## Simon diffusion with short-circuited field lines

### Premises and conventions

A plasma column lies along the $z$ axis in a uniform magnetic field $\mathbf B=B\,\mathbf b$, with $\mathbf b$ the unit vector along $z$. Metal plates close it at $z=\pm L/2$. The region outside the column, $r>a$, is called the halo. The premises are as follows.

1. There is one species of singly charged positive ions (index $i$), and there are electrons (index $e$). The plasma is quasineutral, so that $n_i=n_e=n$.
2. The temperatures $T_i$ and $T_e$, written as energies, are uniform. Momentum is lost to a uniform neutral gas at rest, with constant collision frequencies $\nu_i$ and $\nu_e$. Inertia and collisions between ions and electrons are neglected.
3. The halo contains neither ionisation nor recombination in the volume.
4. The plates short-circuit the field lines: at given $z$ the potential is the same on every field line, so $\mathbf E_\perp=0$. The sheaths at the plates are taken to pass whatever ion and electron currents follow from this.
5. The density vanishes at the plates and for $r\to\infty$. At the column edge it is $n(a,z)=N\cos(\pi z/L)$.

The charge of a species is $se$, with $s=+1$ for ions and $s=-1$ for electrons, and $e>0$. The mobility $\mu=e/(m\nu)$ is positive for both species, and $D=T/(m\nu)=\mu T/e$ is the diffusion coefficient along $\mathbf B$.

### Particle fluxes

With $\boldsymbol\Gamma=n\mathbf v$, the momentum balance of either species is

$$0=se\,(n\mathbf E+\boldsymbol\Gamma\times\mathbf B)-T\nabla n-m\nu\,\boldsymbol\Gamma .$$

Division by $m\nu$ gives, with $\beta=\mu B$,

$$\boldsymbol\Gamma=s\mu n\mathbf E-D\nabla n+s\beta\,\boldsymbol\Gamma\times\mathbf b .$$

The magnetic term has no component along $\mathbf b$, hence

$$\Gamma_z=s\mu nE_z-D\,\partial_z n .$$

Across the field, $\mathbf E_\perp=0$ leaves $\boldsymbol\Gamma_\perp=\mathbf G+s\beta\,\boldsymbol\Gamma_\perp\times\mathbf b$ with $\mathbf G=-D\nabla_\perp n$. Taking the cross product with $\mathbf b$ and using $(\boldsymbol\Gamma_\perp\times\mathbf b)\times\mathbf b=-\boldsymbol\Gamma_\perp$ gives

$$\boldsymbol\Gamma_\perp\times\mathbf b=\mathbf G\times\mathbf b-s\beta\,\boldsymbol\Gamma_\perp .$$

Insertion into the preceding relation, with $s^2=1$, yields

$$\boldsymbol\Gamma_\perp=\frac{\mathbf G+s\beta\,\mathbf G\times\mathbf b}{1+\beta^2}.$$

The second term is proportional to $\nabla_\perp n\times\mathbf b$. Its divergence is zero, because $\mathbf b$ is uniform and the curl of a gradient vanishes. Therefore

$$\nabla_\perp\!\cdot\boldsymbol\Gamma_\perp=-D_\perp\nabla_\perp^2 n,\qquad D_\perp=\frac{D}{1+\mu^2B^2}.$$

### Elimination of the axial field

Continuity of ions and of electrons in the halo reads

$$\partial_t n=D_i\,\partial_z^2n+D_{\perp,i}\nabla_\perp^2n-\mu_i\,\partial_z(nE_z),$$

$$\partial_t n=D_e\,\partial_z^2n+D_{\perp,e}\nabla_\perp^2n+\mu_e\,\partial_z(nE_z).$$

Multiply the first equation by $\mu_e$ and the second by $\mu_i$, and add. The field terms cancel, and division by $\mu_i+\mu_e$ gives Simon's diffusion equation

$$\partial_t n=D_a\,\partial_z^2n+D_S\nabla_\perp^2n,$$

$$D_a=\frac{\mu_iD_e+\mu_eD_i}{\mu_i+\mu_e},\qquad D_S=\frac{\mu_iD_{\perp,e}+\mu_eD_{\perp,i}}{\mu_i+\mu_e}.$$

To compare $D_S$ with the ion coefficient, divide it by $D_{\perp,i}$ and insert $D=\mu T/e$:

$$\frac{D_S}{D_{\perp,i}}=\frac{1+\rho}{1+\mu_i/\mu_e},\qquad \rho=\frac{\mu_iD_{\perp,e}}{\mu_eD_{\perp,i}}=\frac{T_e}{T_i}\,\frac{1+\mu_i^2B^2}{1+\mu_e^2B^2}.$$

Thus $D_S$ approaches $D_{\perp,i}$ when both $\mu_i/\mu_e\ll1$ and $\rho\ll1$.

### Steady halo and its decay length

Set $\partial_tn=0$, $k=\pi/L$ and $n=N\,\mathcal R(r)\cos kz$, which vanishes at both plates. The diffusion equation becomes

$$\frac1r\frac{d}{dr}\left(r\frac{d\mathcal R}{dr}\right)=\frac{\mathcal R}{q^2},\qquad \boxed{\,q=\frac{L}{\pi}\sqrt{\frac{D_S}{D_a}}\,}$$

This is the modified Bessel equation of order zero. Its solution that vanishes at infinity and equals one at $r=a$ is

$$\mathcal R(r)=\frac{K_0(r/q)}{K_0(a/q)} .$$

Since $K_0'=-K_1$, the logarithmic slope is $-d\ln\mathcal R/dr=K_1(r/q)/[q\,K_0(r/q)]$. It tends to $1/q$ for $r\gg q$, so $q$ is the radial decay length.

With $D=\mu T/e$ the common factor $\mu_i\mu_e/[e(\mu_i+\mu_e)]$ cancels from $D_S/D_a$:

$$q=\frac L\pi\left[\frac{1}{T_i+T_e}\left(\frac{T_i}{1+\mu_i^2B^2}+\frac{T_e}{1+\mu_e^2B^2}\right)\right]^{1/2}.$$

When both $\mu_iB\gg1$ and $\mu_eB\gg1$, the ones in the denominators drop out, and

$$q\to\frac{L}{\pi B}\left[\frac{T_i/\mu_i^2+T_e/\mu_e^2}{T_i+T_e}\right]^{1/2}.$$

The scaling $q\propto1/B$ therefore belongs to the limit in which both species are strongly magnetised.

### Consistency of the electric field

A static electric field has zero curl, so $\mathbf E_\perp=0$ requires $E_z$ to be independent of $r$. To check this, subtract the electron continuity equation from the ion equation:

$$(\mu_i+\mu_e)\,\partial_z(nE_z)=(D_i-D_e)\,\partial_z^2n+(D_{\perp,i}-D_{\perp,e})\nabla_\perp^2n .$$

For the halo solution, $\partial_z^2n=-k^2n$ and $\nabla_\perp^2n=n/q^2=k^2(D_a/D_S)\,n$. By symmetry $E_z=0$ at $z=0$. Integration over $z$ and division by $n$ then give

$$E_z=C\tan kz,\qquad C=\frac{k}{\mu_i+\mu_e}\left[D_e-D_i+(D_{\perp,i}-D_{\perp,e})\frac{D_a}{D_S}\right].$$

The radial factor has cancelled, so the halo solution satisfies premise 4.

### Current through the plates

The steady continuity equations give $\partial_z(\Gamma_{z,i}-\Gamma_{z,e})=(D_{\perp,i}-D_{\perp,e})\,n/q^2$. Both axial fluxes vanish at $z=0$, so integration up to $z=L/2$ yields the current density into either plate,

$$J(r)=\frac{e\,(D_{\perp,i}-D_{\perp,e})\,N}{k\,q^2}\,\mathcal R(r).$$

Integrate over the halo area of both plates, using $\int_a^\infty rK_0(r/q)\,dr=aq\,K_1(a/q)$:

$$I=\frac{4\pi e\,(D_{\perp,i}-D_{\perp,e})\,N\,a}{k\,q}\,\frac{K_1(a/q)}{K_0(a/q)} .$$

By charge conservation this current enters the halo through the surface $r=a$. Ionisation creates equal numbers of ions and electrons, so in the steady state the column itself must deliver the current $-I$ to the plates. For $D_{\perp,i}>D_{\perp,e}$ this is an excess of electrons. The metal closes the circuit between the column and the halo.

### Illustration: halo of a nitrogen arc column

Consider a model column in N$_2$ with N$_2^+$ ions of mass 28.0 amu, a field of 0.3 T, a plate distance of 1 m and a column radius of 10 mm. The assumed parameters are $T_i=$ 0.1 eV, $T_e=$ 3 eV, $\nu_i=$ 10⁵ s$^{-1}$, $\nu_e=$ 10⁷ s$^{-1}$ and the edge density $N=$ 10¹⁷ m$^{-3}$. The formulas above give the following values.

| Quantity | Ions | Electrons |
|---|---|---|
| $\mu$ in m$^2$/(V s) | 34.5 | 1.76 × 10⁴ |
| $\mu B$ | 10.3 | 5280 |
| $D$ in m$^2$/s | 3.45 | 5.28 × 10⁴ |
| $D_\perp$ in m$^2$/s | 0.0319 | 0.00190 |

The combined coefficients are $D_a=$ 107 m$^2$/s and $D_S=$ 0.0319 m$^2$/s, with $D_S/D_{\perp,i}=$ 0.9982. The decay length is

$$q=\frac{L}{\pi}\sqrt{\frac{D_S}{D_a}}=5.50\ \text{mm},$$

while the strong-field expression gives 5.53 mm. The ion thermal gyroradius $\sqrt{m_iT_i}/(eB)$ is 0.568 mm, which is smaller than $q$.

The decay length falls in two stages as the field grows: it drops to a plateau near 57 mm once the electrons are magnetised, and approaches the decrease as $1/B$ only when the ions are strongly magnetised too. The plot shows $q$ from the full expression against $B$, with the plate distance, ion mass, temperatures and collision frequencies held at the values above. The vertical lines mark the fields at which $\mu_eB=1$ and $\mu_iB=1$.

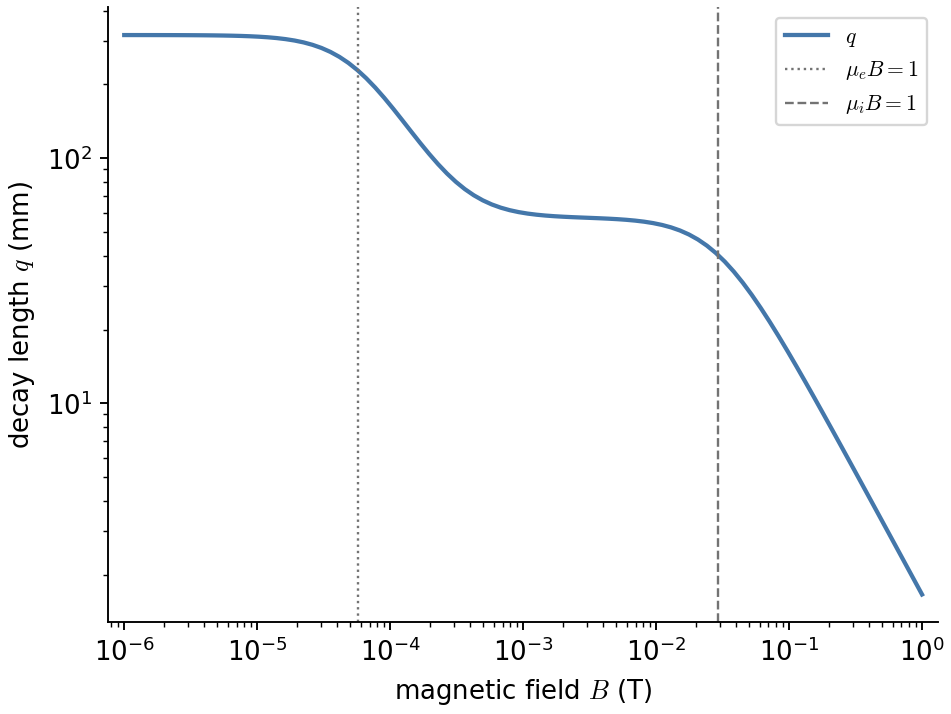

At $r=$ 20 mm the density has fallen to the fraction 0.118 of its value at the column edge at the same $z$. The halo delivers a net positive current of $I=$ 4.37 mA to the two plates together, and the column delivers an equal excess of electron current.